\section*{Question}

In a model memory oxide an electron is self-trapped on one of two equivalent neighbouring cation sites. Each site carries one harmonic mode of frequency $\omega$. With $n_i$ the electron number on site $i$ and $n_1+n_2=1$,
\begin{equation}
H=\sum_{i=1,2}\hbar\omega\left[b_i^\dagger b_i-g\,n_i(b_i+b_i^\dagger)\right]+J(c_1^\dagger c_2+c_2^\dagger c_1).
\label{H}
\end{equation}
Let $\beta=1/kT$, $x=\beta\hbar\omega/2$ and $E_p=g^2\hbar\omega$. To second order in $J$ and for $2g^2/\sinh x\gg1$, derive by two methods
\begin{equation}
W=\frac{J^2}{\hbar^2\omega g}\,(\pi\sinh x)^{1/2}\exp\left[-2g^2\tanh\frac{\hbar\omega}{4kT}\right]
\label{W}
\end{equation}
and the local activation energy $E_a=-d\ln W/d\beta$. Evaluate both for assumed parameters $\hbar\omega=80$ meV, $g^2=8$ and $J=20$ meV, at 300 K and 600 K. State what each method assumes.

\section*{Common starting point}

Completing the square on the occupied site gives the energy $-g^2\hbar\omega=-E_p$, so $E_p$ is the polaron binding energy at $J=0$. Put $b=(b_1-b_2)/\sqrt2$. The symmetric mode $(b_1+b_2)/\sqrt2$ couples equally to both electron positions and drops out. The relative mode has the Hamiltonians $\hbar\omega[b^\dagger b\mp(g/\sqrt2)(b+b^\dagger)]$ for the electron on site 1 (upper sign) or 2. With $b=a+g/\sqrt2$, and the common constant $-E_p/2$ omitted,
\begin{equation}
H_1=\hbar\omega\,a^\dagger a,\qquad H_2=\hbar\omega(a^\dagger+\sqrt S)(a+\sqrt S)=D^\dagger H_1D,
\label{H12}
\end{equation}
where $S=2g^2$ and $D=\exp[\sqrt S(a^\dagger-a)]$. Write also $z=S/\sinh x$.

\section*{Method A: time correlation and saddle point}

Start on site 1 with the mode in thermal equilibrium under $H_1$. First-order perturbation theory for the amplitude gives the probability of finding the electron on site 2 at time $t_f$:
\begin{equation}
P=\frac{J^2}{\hbar^2}\int_0^{t_f}\!\!dt_1\int_0^{t_f}\!\!dt_2\;C(t_1-t_2),\qquad
C(t)=\left\langle e^{iH_1t/\hbar}e^{-iH_2t/\hbar}\right\rangle_1 .
\end{equation}

\textbf{Step 1: the correlation function.} By (\ref{H12}), $C(t)=\langle D^\dagger(t)D(0)\rangle_1$. The two exponents have the commutator $-2iS\sin\omega t$. Combining them therefore gives the factor $e^{-iS\sin\omega t}$ times $\exp(\lambda a^\dagger-\lambda^*a)$, with $\lambda=\sqrt S(1-e^{i\omega t})$. The thermal average of the latter is $\exp(-\frac12|\lambda|^2\coth x)$, and $|\lambda|^2=2S(1-\cos\omega t)$. Hence
\begin{equation}
C(t)=\exp\left\{-S\left[(1-\cos\omega t)\coth x+i\sin\omega t\right]\right\}.
\label{C}
\end{equation}

\textbf{Step 2: the rate.} This function repeats with period $2\pi/\omega$. Assume that the rest of the crystal leaves $C$ unchanged for $|t|<\pi/\omega$ and removes it at larger $|t|$. For $t_f\gg2\pi/\omega$ the probability is then $P=Wt_f$, with
\begin{equation}
W=\frac{J^2}{\hbar^2}\int_{-\pi/\omega}^{\pi/\omega}C(t)\,dt .
\label{WA}
\end{equation}

\textbf{Step 3: contour shift.} Put $t=\tau-i\hbar\beta/2$, so that $\omega t=\omega\tau-ix$. The identity
\begin{equation}
\coth x\cos\omega t-i\sin\omega t=\frac{\cos(\omega t+ix)}{\sinh x}
\end{equation}
turns (\ref{C}) into $\exp(-S\coth x+z\cos\omega\tau)$. Since $C$ is analytic and periodic, the two vertical sides of the contour cancel, and $\tau$ runs along the real axis from $-\pi/\omega$ to $\pi/\omega$.

\textbf{Step 4: saddle point.} The exponent is stationary and largest along this line at $\tau=0$. For $z\gg1$ replace $\cos\omega\tau$ by $1-\omega^2\tau^2/2$ and extend the limits to infinity:
\begin{equation}
W=\frac{J^2}{\hbar^2}\,e^{-S(\coth x-1/\sinh x)}\int_{-\infty}^{\infty}e^{-z\omega^2\tau^2/2}\,d\tau
=\frac{J^2}{\hbar^2\omega}\sqrt{\frac{2\pi}{z}}\;e^{-S\tanh(x/2)} .
\end{equation}
Inserting $S=2g^2$ and $z=2g^2/\sinh x$ gives (\ref{W}).

\textbf{Step 5: activation energy.} Differentiate $\ln W$ with $dx/d\beta=\hbar\omega/2$:
\begin{equation}
E_a=\frac{E_p}{2}\,\mathrm{sech}^2\frac{\hbar\omega}{4kT}-\frac{\hbar\omega}{4}\coth\frac{\hbar\omega}{2kT}.
\label{Ea}
\end{equation}
The first term comes from the exponential in (\ref{W}), the second from the prefactor.

\section*{Method B: vibrational overlaps and an exact sum}

\textbf{Step 1: golden rule.} Consider an ensemble of site pairs with a static energy difference $\Delta$, assumed uniformly distributed over $-\hbar\omega/2<\Delta<\hbar\omega/2$. The vibrational states are $|n\rangle$ on site 1 and $D^\dagger|m\rangle$ on site 2, so the coupling is $J\langle m|D|n\rangle$. Energy conservation requires $\Delta+(m-n)\hbar\omega=0$, which in this range has the one solution $m=n$, $\Delta=0$. The density of $\Delta$ there is $1/\hbar\omega$. Fermi's golden rule, averaged over the ensemble and over the thermal weights $(1-q)q^n$ with $q=e^{-2x}$, gives
\begin{equation}
W=\frac{2\pi J^2}{\hbar^2\omega}\sum_{n=0}^\infty(1-q)q^n\,|\langle n|D|n\rangle|^2 .
\label{WB}
\end{equation}

\textbf{Step 2: overlaps.} Write $D=e^{-S/2}e^{\sqrt S a^\dagger}e^{-\sqrt S a}$ and expand both exponentials:
\begin{equation}
\langle n|D|n\rangle=e^{-S/2}\sum_{k=0}^n\frac{(-S)^k}{k!}\,\frac{n!}{k!\,(n-k)!}=e^{-S/2}L_n(S),
\end{equation}
where $L_n$ is the Laguerre polynomial.

\textbf{Step 3: thermal sum.} For $0<q<1$ the Hardy--Hille formula reads
\begin{equation}
\sum_{n=0}^\infty q^nL_n(S)^2=\frac{1}{1-q}\exp\left(-\frac{2qS}{1-q}\right)I_0\left(\frac{2S\sqrt q}{1-q}\right).
\end{equation}
Since $(1+q)/(1-q)=\coth x$ and $2\sqrt q/(1-q)=1/\sinh x$,
\begin{equation}
W=\frac{2\pi J^2}{\hbar^2\omega}\,e^{-S\coth x}\,I_0(z).
\label{bessel}
\end{equation}

\textbf{Step 4: large argument.} For $z\gg1$, $I_0(z)\simeq e^z/\sqrt{2\pi z}$. With $\coth x-1/\sinh x=\tanh(x/2)$, equation (\ref{bessel}) becomes (\ref{W}).

\textbf{Step 5: activation energy.} Differentiate (\ref{bessel}) before taking the limit, using $I_0'=I_1$:
\begin{equation}
E_a=\frac{S\hbar\omega}{2\sinh x}\left[\frac{I_1(z)}{I_0(z)}\coth x-\frac{1}{\sinh x}\right].
\end{equation}
For $z\gg1$, $I_1/I_0\simeq1-1/(2z)$. The leading part is $(S\hbar\omega/2)(\cosh x-1)/\sinh^2x=(E_p/2)\,\mathrm{sech}^2(x/2)$. The correction is $-(\hbar\omega/4)\coth x$. Their sum is (\ref{Ea}).

\section*{Temperature dependence and numbers}

The exponential contributes the slope $E_{\rm exp}=(E_p/2)\,\mathrm{sech}^2(\hbar\omega/4kT)$. It decreases steadily on cooling and lies below $E_p/2$ at every finite temperature. In terms of $\Theta=\hbar\omega/k$, which is 928 K here, $E_{\rm exp}$ is 0.786 of $E_p/2$ at $T=\Theta/2$ and 0.420 of it at $T=\Theta/4$.

For the model parameters $E_p=0.640$ eV, and (\ref{W}) and (\ref{Ea}) give:

\begin{center}
\begin{tabular}{cccccc}
$T$ (K) & $x$ & $z$ & $W$ (ns$^{-1}$) & $E_{\rm exp}$ (eV) & $E_a$ (eV)\\
\hline
300 & 1.55 & 7.13 & 0.220 & 0.185 & 0.163\\
600 & 0.774 & 18.8 & 12.1 & 0.277 & 0.246
\end{tabular}
\end{center}

Equation (\ref{bessel}) exceeds its large-$z$ form (\ref{W}) by 1.9 per cent at 300 K and by 0.69 per cent at 600 K. Taking $2E_a$ at 300 K for the binding energy would give 0.327 eV instead of $E_p$.

On heating, $E_{\rm exp}$ climbs towards $E_p/2$, whereas $E_a$ levels off well below it, because the prefactor takes away more and more of the slope. The curves show both energies from (\ref{Ea}) against temperature, with $\hbar\omega=80$ meV and $g^2=8$ held fixed.

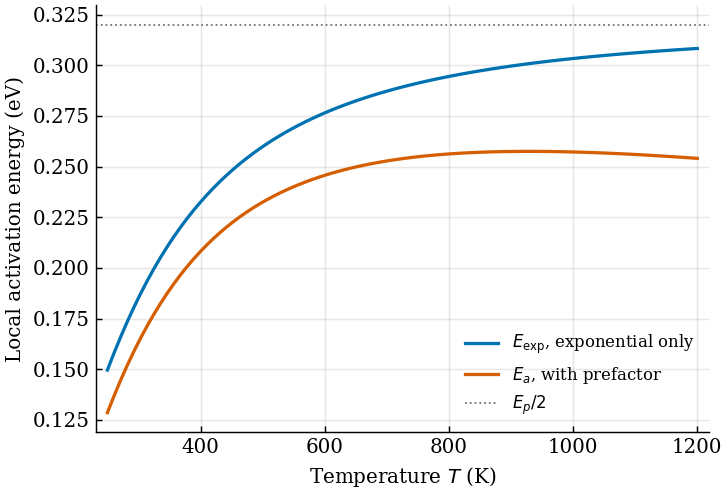

\section*{What each route assumes}

\textbf{Both} use the linear coupling and single frequency of (\ref{H}), thermal equilibrium of the mode before the hop, second order in $J$, and $z\gg1$ in the last step.

\textbf{Method A} assumes equal site energies and a loss of phase memory after the first period of $C$. Its linear growth $P=Wt_f$ needs times that are long against $2\pi/\omega$ and short against $1/W$. At 600 K these two times are 51.7 fs and 82.8 ps.

\textbf{Method B} assumes no loss of phase memory within the mode. It assumes instead a uniform static spread of site-energy differences of total width $\hbar\omega$, and its $W$ is an ensemble average.

The two premises lead to the same rate before $z\gg1$ is used, because the shifted integral in (\ref{WA}) equals $(2\pi/\omega)e^{-S\coth x}I_0(z)$.